# Resistivity of a uniaxial metal for an oblique current

**Lecturer:** Take one homogeneous grain of a nonmagnetic hexagonal or tetragonal metal, at uniform temperature and in zero magnetic field. Ohm's law is local and linear: $E_i=\sum_j\rho_{ij}J_j$. The $z$ axis lies along the crystal axis $c$, with unit vector $\hat{\mathbf c}$. The angle between the current direction and $c$ is $\theta$, with $0\le\theta\le\pi/2$, since $c$ is an axis without a preferred sense.

**Student:** A tensor has nine components. Why should two resistivities suffice?

**Lecturer:** That is the first thing to prove.

## Problem 1: Two numbers for nine components

Show that crystal symmetry and Onsager's reciprocity reduce the resistivity tensor to

$$\rho=\begin{pmatrix}\rho_a&0&0\\0&\rho_a&0\\0&0&\rho_c\end{pmatrix}.$$

### Solution

**Lecturer:** The point group contains a rotation about $c$ by $\varphi=\pi/2$ (tetragonal) or $\varphi=\pi/3$ (hexagonal), possibly combined with inversion.

**Student:** Doesn't the inversion spoil the argument?

**Lecturer:** Inversion reverses both $\mathbf E$ and $\mathbf J$, so it leaves $\rho$ unchanged. The rotation $R$ remains, and symmetry demands $R\rho=\rho R$. Split the matrices into a block for the $xy$ plane and the $z$ direction:

$$\rho=\begin{pmatrix}A&\mathbf u\\ \mathbf v^{T}&\rho_c\end{pmatrix},\qquad R=\begin{pmatrix}r&0\\0&1\end{pmatrix},\qquad r=\begin{pmatrix}\cos\varphi&-\sin\varphi\\ \sin\varphi&\cos\varphi\end{pmatrix}.$$

The off-diagonal blocks give $r\mathbf u=\mathbf u$ and $\mathbf v^{T}r=\mathbf v^{T}$. But

$$\det(r-1)=2-2\cos\varphi\neq0$$

for both angles, so $\mathbf u=\mathbf v=0$.

**Student:** That leaves four components in $A$. A fourfold axis makes $x$ and $y$ equivalent, but what about a sixfold one?

**Lecturer:** Compute the commutator for any angle. With $A=\begin{pmatrix}p&q\\s&t\end{pmatrix}$,

$$Ar-rA=\sin\varphi\begin{pmatrix}q+s&t-p\\t-p&-q-s\end{pmatrix}.$$

Since $\sin\varphi\ne0$ for both rotations, $t=p$ and $s=-q$.

**Student:** So an antisymmetric part $q$ survives the rotation.

**Lecturer:** It does, and here the other premises enter. For a nonmagnetic metal in zero magnetic field, Onsager's reciprocity gives $\rho_{ij}=\rho_{ji}$. Hence $q=-q=0$. Writing $p=\rho_a$ gives the stated matrix. An equivalent form is

$$\rho\,\mathbf J=\rho_a\mathbf J+(\rho_c-\rho_a)\,\hat{\mathbf c}\,(\hat{\mathbf c}\cdot\mathbf J).$$

Both $\rho_a$ and $\rho_c$ are positive, because a current along either axis dissipates power.

## Problem 2: Forcing the current

A straight bar is cut from the grain with its long direction along the unit vector $\mathbf n$, at angle $\theta$ to $c$. Its sides are insulating, and its end faces are fed with a uniform current density $J$ along $\mathbf n$. Two voltage taps lie on a line parallel to $\mathbf n$. Find the resistivity

$$\rho(\theta)=\frac{\mathbf n\cdot\mathbf E}{J}$$

that they measure.

### Solution

**Student:** Before any formula: why should the current inside follow the bar? The crystal might steer it toward the direction of lower resistivity.

**Lecturer:** Try $\mathbf J=J\mathbf n$ throughout. Its divergence vanishes, it has no component through the sides, and it matches the feed at the ends. The field $\mathbf E=\rho\mathbf J$ is uniform, so its curl vanishes too. Every steady-state condition is met.

**Student:** You found a solution. Another one could exist.

**Lecturer:** Let $\mathbf J'$ and $\mathbf E'=-\nabla\phi'$ be the difference of two solutions. Then $\nabla\cdot\mathbf J'=0$ inside, and the normal component of $\mathbf J'$ vanishes on the whole surface. Integration by parts gives

$$\int\mathbf E'\cdot\mathbf J'\,dV=-\oint\phi'\,\mathbf J'\cdot d\mathbf S=0.$$

The integrand on the left is $\rho_a(J_x'^2+J_y'^2)+\rho_cJ_z'^2$, which is positive wherever $\mathbf J'\ne0$. So $\mathbf J'=0$, and the current is uniform.

**Student:** Then I can finish. With azimuth $\phi$,

$$\mathbf n=(\sin\theta\cos\phi,\ \sin\theta\sin\phi,\ \cos\theta),$$

and

$$\frac{\mathbf n\cdot\mathbf E}{J}=\mathbf n^{T}\rho\,\mathbf n=\rho_a\sin^2\theta(\cos^2\phi+\sin^2\phi)+\rho_c\cos^2\theta.$$

The azimuth drops out. Replacing $\sin^2\theta$ by $1-\cos^2\theta$,

$$\boxed{\rho(\theta)=\rho_a+(\rho_c-\rho_a)\cos^2\theta}$$

**Lecturer:** Check the ends: $\theta=0$ gives $\rho_c$, and $\theta=\pi/2$ gives $\rho_a$.

## Problem 3: The field that the formula leaves out

For the same bar, find the field perpendicular to the current. Find also the largest angle between $\mathbf E$ and $\mathbf J$ that any orientation can produce.

### Solution

**Student:** If the current runs straight along the bar, what would a sideways field be doing there?

**Lecturer:** It keeps the current straight. For $0<\theta<\pi/2$, let $\mathbf m$ be the unit vector perpendicular to $\mathbf n$, in the plane of $\mathbf n$ and $c$, on the side toward which $\hat{\mathbf c}$ leans. Then

$$\hat{\mathbf c}=\cos\theta\,\mathbf n+\sin\theta\,\mathbf m.$$

Insert this and $\hat{\mathbf c}\cdot\mathbf J=J\cos\theta$ into the last equation of Problem 1:

$$\mathbf E=J\left[\rho_a+(\rho_c-\rho_a)\cos^2\theta\right]\mathbf n+J(\rho_c-\rho_a)\sin\theta\cos\theta\,\mathbf m.$$

The first term is the boxed result. The second is the transverse field.

**Student:** Then the power must contain an extra term from it.

**Lecturer:** Take the product. Since $\mathbf m\cdot\mathbf n=0$, the power density is $\mathbf E\cdot\mathbf J=\rho(\theta)J^2$. The transverse field does no work on this current.

**Student:** And the tilt? The transverse field peaks at $\theta=\pi/4$, so I would expect the largest tilt there.

**Lecturer:** The longitudinal field also changes with $\theta$, so the ratio has to be maximised. Let $\delta$ be the signed angle from $\mathbf J$ to $\mathbf E$, positive toward $\mathbf m$, and put $\tau=\tan\theta$. Dividing numerator and denominator by $\cos^2\theta$,

$$\tan\delta=\frac{(\rho_c-\rho_a)\sin\theta\cos\theta}{\rho_a\sin^2\theta+\rho_c\cos^2\theta}=\frac{\rho_c-\rho_a}{\rho_a\tau+\rho_c/\tau}.$$

The denominator is a sum of two positive terms with fixed product $\rho_a\rho_c$. Its minimum is $2\sqrt{\rho_a\rho_c}$, reached when the terms are equal. Therefore

$$|\tan\delta|_{\max}=\frac{|\rho_c-\rho_a|}{2\sqrt{\rho_a\rho_c}}\quad\text{at}\quad\tan\theta=\sqrt{\rho_c/\rho_a}.$$

**Student:** So my $\pi/4$ was wrong unless $\rho_c=\rho_a$, and then there is no tilt at all.

## Problem 4: Forcing the field instead

The same metal fills a flat layer between two equipotential plates with normal $\mathbf n$. The layer is unbounded sideways, and all fields are the same at every lateral position. Find the apparent resistivity

$$\rho_E(\theta)=\frac{E}{\mathbf n\cdot\mathbf J}$$

and compare it with $\rho(\theta)$.

### Solution

**Student:** This is my main objection to the boxed formula. The current has a part along $c$ and a part across it. Those look like parallel paths, so why not add conductivities?

**Lecturer:** Parallel paths share a voltage. In the bar, the components of $\mathbf J$ are prescribed, and each sets its own component of $\mathbf E$. In the layer, the field is prescribed. Because $\nabla\times\mathbf E=0$ and nothing varies sideways, the tangential field is constant across the thickness. It vanishes at the plates, so it vanishes everywhere, and $\mathbf E=E\mathbf n$.

**Student:** Then I invert the tensor. The conductivities are $1/\rho_a$ across $c$ and $1/\rho_c$ along it:

$$\frac{1}{\rho_E(\theta)}=\mathbf n^{T}\rho^{-1}\mathbf n=\frac{\sin^2\theta}{\rho_a}+\frac{\cos^2\theta}{\rho_c},\qquad
\rho_E(\theta)=\frac{\rho_a\rho_c}{\rho_c\sin^2\theta+\rho_a\cos^2\theta}.$$

So adding conductivities is right here.

**Lecturer:** Yes, for this geometry. Now compare. Multiplying out and using $\sin^4\theta+\cos^4\theta=1-2\sin^2\theta\cos^2\theta$,

$$(\rho_a\sin^2\theta+\rho_c\cos^2\theta)(\rho_c\sin^2\theta+\rho_a\cos^2\theta)=\rho_a\rho_c+(\rho_c-\rho_a)^2\sin^2\theta\cos^2\theta.$$

Divide by the second bracket and subtract $\rho_E$:

$$\rho(\theta)-\rho_E(\theta)=\frac{(\rho_c-\rho_a)^2\sin^2\theta\cos^2\theta}{\rho_c\sin^2\theta+\rho_a\cos^2\theta}\ \ge\ 0.$$

**Student:** The same crystal at the same angle has two resistivities?

**Lecturer:** It has one tensor and two boundary conditions. The two values agree when the current runs along or across $c$, or when $\rho_a=\rho_c$. Otherwise the bar shows the larger value.

## Problem 5: A tetragonal solder grain

A solder grain of tetragonal Sn is represented by a model metal with assumed resistivities $\rho_a=$ 100 Ω nm and $\rho_c=$ 150 Ω nm. A bar of square cross-section, with side $w=$ 50 µm, is cut from it. The sides are insulating, and the ends are fed uniformly with a total current $I=$ 0.1 A. The taps are $L=$ 100 µm apart along the bar. The $c$ axis makes an angle of 35° with the current and lies parallel to one pair of side faces.

(a) Find the resistivity and the voltage between the taps.

(b) Find the voltage across the width and the tilt of the field.

(c) A second bar of the same metal and dimensions, carrying the same current, gives a made-up tap reading of 0.48 mV. Find the angle between its $c$ axis and the current.

### Solution

**Student:** Are these numbers for tin?

**Lecturer:** They are the model's numbers, since both resistivities are assumed. Tetragonal symmetry supplies the form of the tensor.

**Student:** Then part (a) is the boxed formula:

$$\rho(\theta)=\rho_a+(\rho_c-\rho_a)\cos^2\theta,\qquad V=\rho(\theta)\frac{IL}{w^2}.$$

I get $\rho=$ 133.6 Ω nm and $V=$ 0.534 mV.

**Lecturer:** For part (b), the $c$ axis is parallel to one pair of faces, so $\mathbf m$ is normal to the other pair. The potential drop along $\mathbf m$ across the width is

$$V_\perp=(\rho_c-\rho_a)\sin\theta\cos\theta\,\frac{I}{w^2}\,w=(\rho_c-\rho_a)\sin\theta\cos\theta\,\frac{I}{w}.$$

This gives 0.0470 mV. The field is tilted from the current by $\delta=$ 9.98°. The largest tilt this model metal allows is 11.5°, at $\theta=$ 50.8°.

**Student:** For part (c), I invert the formula:

$$\rho=\frac{Vw^2}{IL},\qquad \cos^2\theta=\frac{\rho-\rho_a}{\rho_c-\rho_a}.$$

The reading corresponds to 120 Ω nm, so $\theta=$ 50.8°. But would it matter if I had added conductivities?

**Lecturer:** Put the same resistivity into the layer formula:

$$\cos^2\theta_E=\frac{1/\rho_a-1/\rho}{1/\rho_a-1/\rho_c}.$$

It returns $\theta_E=$ 45°, which is 5.77° too small for this bar.

The bar's curve lies above the layer's at every oblique angle, and the two meet only at the ends. Both are drawn against the angle $\theta$ between $c$ and $\mathbf n$, with $\rho_a=$ 100 Ω nm and $\rho_c=$ 150 Ω nm. The horizontal line marks the resistivity from your reading, 120 Ω nm: it crosses the layer's curve at $\theta_E$ and the bar's curve at the larger, correct angle.

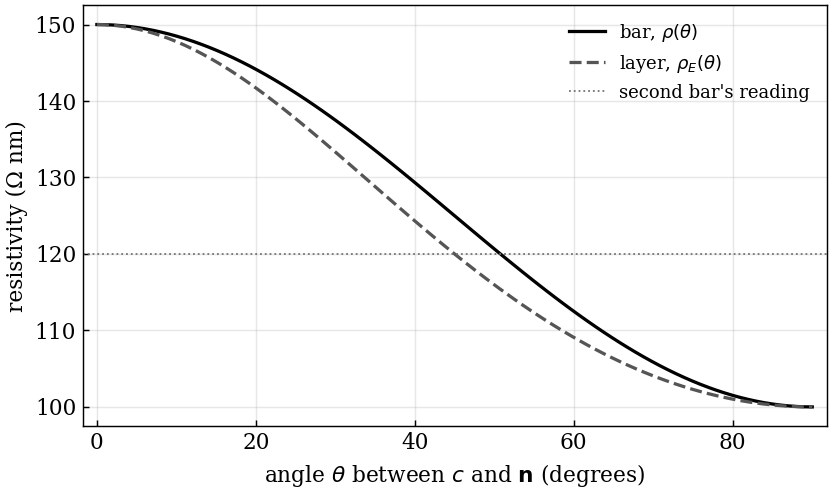

**Student:** And if the first grain, at 35°, filled the layer between equipotential plates?

**Lecturer:** Then the field would be forced, and the apparent resistivity would be 128.8 Ω nm instead of the bar's 133.6 Ω nm. For the bar, the current is forced, and its orientation follows from

$$\rho(\theta)=\rho_a+(\rho_c-\rho_a)\cos^2\theta.$$